# Optimum number of photodiodes sharing one readout

## Problem

In a silicon image sensor, $n$ neighbouring pixels share one floating node, with one reset transistor, one source follower and one select transistor. Each pixel keeps its own photodiode and its own transfer gate. The light-collecting area per pixel and the capacitance of the node are

$$A(n)=a-\frac{b}{n},\qquad C(n)=C_c+nC_s .$$

Here $a$ is the light area a pixel would have if the shared transistors took no room, and $b$ is the area of one set of shared transistors, divided equally among the $n$ pixels. $C_c$ is the part of the node capacitance that does not depend on $n$. $C_s$ is the part added by each connected photodiode through its transfer gate, its piece of diffusion and its wiring.

1. Express the readout-noise-limited signal-to-noise ratio of one pixel in terms of $n$. [3 marks]
2. Treat $n$ as continuous and find the value $n^*$ that maximises this ratio. Prove that it is a maximum. [6 marks]
3. Find the condition that selects the best whole number $n$. [5 marks]
4. Evaluate the result for a pixel of pitch 3 µm whose readout transistors take a tenth of $a$. [6 marks]

## Premises and conventions

- All of $a$, $b$, $C_c$, $C_s$ are positive, and $b<a$, so that $A(n)>0$ for every $n\ge 1$.
- The photodiodes are read one after another, and the node is reset before each transfer. Each transfer is complete, so the signal on the node is the charge of one photodiode.
- The illumination is uniform. One exposure yields $H$ collected electrons per unit light area, and $H$ does not depend on $n$. Dark charge is zero.
- The node capacitance is independent of voltage.
- The readout noise, referred to the floating node, is an rms voltage $v_n$ that does not depend on $n$. The subscript in $v_n$ stands for "noise". Reset noise is cancelled by subtracting the reset sample from the signal sample.
- "Readout-noise-limited" means that $v_n$ is the noise counted in the ratio.
- $q$ is the elementary charge, and signal voltages are given as magnitudes.

## Solution 1: the signal-to-noise ratio

One pixel collects $N=HA(n)$ electrons. Placed on the node, this charge changes the voltage by

$$V=\frac{qN}{C(n)}=\frac{qH\,A(n)}{C(n)} .$$

The factor $q/C(n)$ is the conversion gain, the voltage step per electron. Division by the noise voltage gives

$$S(n)=\frac{V}{v_n}=K\,\frac{A(n)}{C(n)}=K\,\frac{a-b/n}{C_c+nC_s},\qquad K=\frac{qH}{v_n}. \tag{1}$$

The same ratio follows in electrons. The noise voltage corresponds to

$$\sigma(n)=\frac{v_n\,C(n)}{q} \tag{2}$$

electrons rms, and $N/\sigma$ reproduces (1).

Sharing therefore acts in two opposite ways. A larger $n$ raises $A$, because each pixel gives up a smaller part of the transistor area. It also raises $C$, which lowers the conversion gain and increases the noise in electrons.

## Solution 2: the continuous optimum

**Derivative.** Since $K$ does not depend on $n$, the quotient rule gives

$$S'(n)=K\,\frac{A'(n)C(n)-A(n)C'(n)}{C(n)^2},\qquad A'(n)=\frac{b}{n^2},\qquad C'(n)=C_s .$$

Insert the expressions for $A$ and $C$ in the numerator:

$$A'C-AC'=\frac{b(C_c+nC_s)}{n^2}-\left(a-\frac bn\right)C_s
=\frac{bC_c}{n^2}+\frac{2bC_s}{n}-aC_s .$$

Over the common denominator $n^2$ this becomes

$$S'(n)=K\,\frac{P(n)}{n^2\,(C_c+nC_s)^2},\qquad P(n)=bC_c+2bC_s\,n-aC_s\,n^2. \tag{3}$$

**Stationary point.** The denominator in (3) is positive for $n>0$, so $S'(n)=0$ requires $P(n)=0$. Division by $-aC_s$ gives

$$n^2-\frac{2b}{a}\,n-\frac{bC_c}{aC_s}=0 .$$

Completing the square gives

$$\left(n-\frac ba\right)^2=\frac{b^2}{a^2}+\frac{bC_c}{aC_s}.$$

The right-hand side exceeds $b^2/a^2$, so its square root exceeds $b/a$. The root with the minus sign is therefore negative and is rejected. The positive root is

$$\boxed{\,n^*=\frac{b+\sqrt{b^2+ab\,C_c/C_s}}{a}\,} \tag{4}$$

**Proof of the maximum.** Let $n_-$ be the negative root. Then

$$P(n)=-aC_s\,(n-n^*)(n-n_-).$$

For $n>0$ the factor $n-n_-$ is positive, so $P(n)>0$ when $n<n^*$ and $P(n)<0$ when $n>n^*$. By (3), $S$ rises up to $n^*$ and falls beyond it. Hence $n^*$ is the global maximum on $n>0$. If (4) gives $n^*<1$, then $S$ falls over the whole range $n\ge1$, and the best choice is $n=1$, no sharing.

**Light area at the optimum.** The square root in (4) exceeds $b$, so $n^*>2b/a$. It follows that $A(n^*)=a-b/n^*>a/2$, and the light area is positive at the optimum.

**Height of the maximum.** At the stationary point $A'C=AC'$, so $A/C=A'/C'$. Therefore

$$S(n^*)=K\,\frac{b}{C_s\,n^{*2}}. \tag{5}$$

**What the optimum depends on.** Dividing numerator and denominator of (4) by $a$, and writing $\beta=b/a$ and $\kappa=C_c/C_s$, gives

$$n^*=\beta+\sqrt{\beta^2+\beta\kappa}. \tag{6}$$

The optimum depends on these two ratios. The exposure $H$ and the noise voltage $v_n$ set the height of the maximum but not its position. A larger transistor share $\beta$ or a larger common capacitance relative to $C_s$ moves the optimum to more sharing.

## Solution 3: the best whole number

The number of photodiodes is a whole number, so successive values of $S$ must be compared. From the definitions,

$$A(n+1)=A(n)+\frac{b}{n(n+1)},\qquad C(n+1)=C(n)+C_s .$$

The step in $S$ is

$$S(n+1)-S(n)=K\,\frac{A(n+1)C(n)-A(n)C(n+1)}{C(n)\,C(n+1)} .$$

In the numerator the products $A(n)C(n)$ cancel, which leaves

$$\frac{b\,C(n)}{n(n+1)}-A(n)C_s=\frac{b(C_c+nC_s)-(n+1)(an-b)C_s}{n(n+1)} .$$

Collecting terms gives

$$S(n+1)-S(n)=\frac{K\,D(n)}{n(n+1)\,C(n)\,C(n+1)},$$

$$D(n)=bC_c+(2n+1)\,bC_s-n(n+1)\,aC_s. \tag{7}$$

The sign of $D(n)$ decides whether one more photodiode helps. Moreover,

$$D(n)-D(n-1)=2bC_s-2n\,aC_s=-2C_s(an-b)<0\qquad(n\ge1),$$

because $b<a$. Thus $D$ decreases with $n$. Once an additional photodiode fails to help, every further one lowers $S$. The best whole number is the first $n\ge1$ for which $D(n)\le0$. If $D(n)=0$, then $n$ and $n+1$ are equally good.

Dividing $D(n)$ by $bC_s$ turns the condition $D(n)>0$ into

$$\kappa>\frac{n(n+1)}{\beta}-(2n+1). \tag{8}$$

For $n=1$ this states when a pair is better than an unshared pixel: $\kappa>2/\beta-3$. For $n=2$ it states when three are better than two: $\kappa>6/\beta-5$. A shared pair is therefore the unique best choice when

$$\frac{2}{\beta}-3<\kappa<\frac{6}{\beta}-5. \tag{9}$$

## Solution 4: numerical illustration

**Data.** The pitch is $p=$ 3 µm and $\beta=b/a=$ 0.1. The remaining values are assumed parameters of a model pixel:

- There is no loss of light area other than that to the shared transistors, so $a=p^2=$ 9 µm² and $b=$ 0.900 µm².
- The common capacitance is $C_c=$ 4 fF, including a fixed capacitor attached to the node to increase its charge capacity.
- Each photodiode adds $C_s=$ 0.1 fF.
- The noise voltage at the node is $v_n=$ 300 µV rms.
- The exposure yields $H=$ 1 electron per µm².

**Continuous optimum.** The capacitance ratio is $\kappa=$ 40. Equation (6) gives

$n^*=$ 2.10.

**Whole number.** With this $\beta$, the bounds in (9) are 17 and 55. The ratio $\kappa$ lies between them, so the best whole number is $n=2$.

**Comparison.** The table gives the light area, the node capacitance, the conversion gain, the signal $N=HA$, the noise $\sigma$ from (2) and the ratio $S=N/\sigma$. The last column adds photon shot noise as a check on the readout-noise-limited premise. For Poisson-distributed signal electrons the shot-noise variance is $N$. It is independent of the readout noise, so the variances add and

$$S_t=\frac{N}{\sqrt{N+\sigma^2}} .$$

| $n$ | $A$ (µm²) | $C$ (fF) | $q/C$ (µV per electron) | $N$ | $\sigma$ | $S$ | $S_t$ |
|---|---|---|---|---|---|---|---|
| 1 | 8.10 | 4.10 | 39.1 | 8.10 | 7.68 | 1.055 | 0.9893 |
| 2 | 8.55 | 4.20 | 38.1 | 8.55 | 7.86 | 1.087 | 1.019 |
| 3 | 8.70 | 4.30 | 37.3 | 8.70 | 8.05 | 1.081 | 1.015 |

From $n=1$ to $n=2$ the light area grows by 5.56 % and the capacitance by 2.44 %. The light gain is the larger of the two, so $S$ rises, by 3.04 %. From $n=2$ to $n=3$ the light area grows by 1.75 % and the capacitance by 2.38 %. The order is now reversed, and $S$ falls.

The readout-noise-limited ratio $S$ is plotted against $n$ for the model pixel, with $p=$ 3 µm, $\beta=$ 0.1, $C_c=$ 4 fF, $C_s=$ 0.1 fF, $v_n=$ 300 µV and $H=$ 1 electron per µm² held fixed. The curve for continuous $n$ peaks at $n^*=$ 2.10, and the highest of the points at whole numbers is the one at $n=2$. Beyond the maximum $S$ falls more gently than it rises from $n=1$.

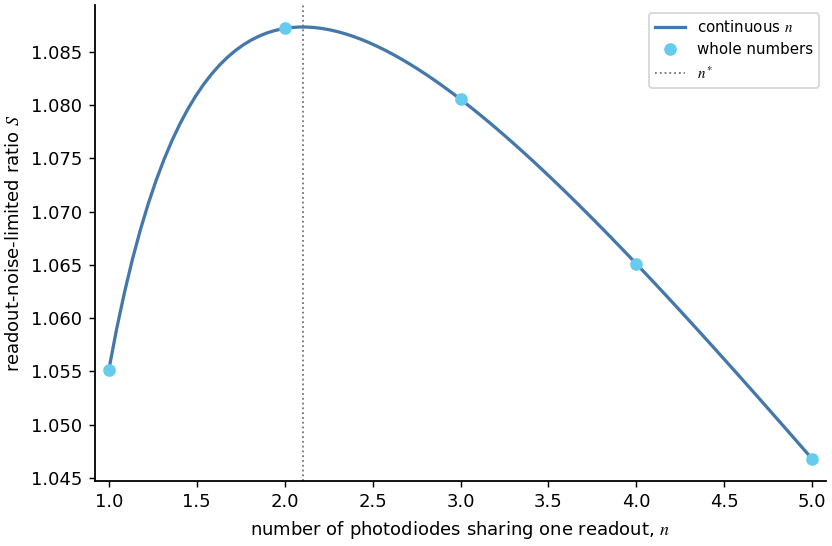

At $n=2$ the shot-noise variance is 0.138 of the readout-noise variance. Including it lowers every ratio in the table, but $n=2$ remains the best of the three rows.

**Answer.** For this model pixel the continuous optimum is $n^*=$ 2.10, and the best design has **two photodiodes sharing one readout**, with a readout-noise-limited signal-to-noise ratio of 1.09 at the assumed exposure.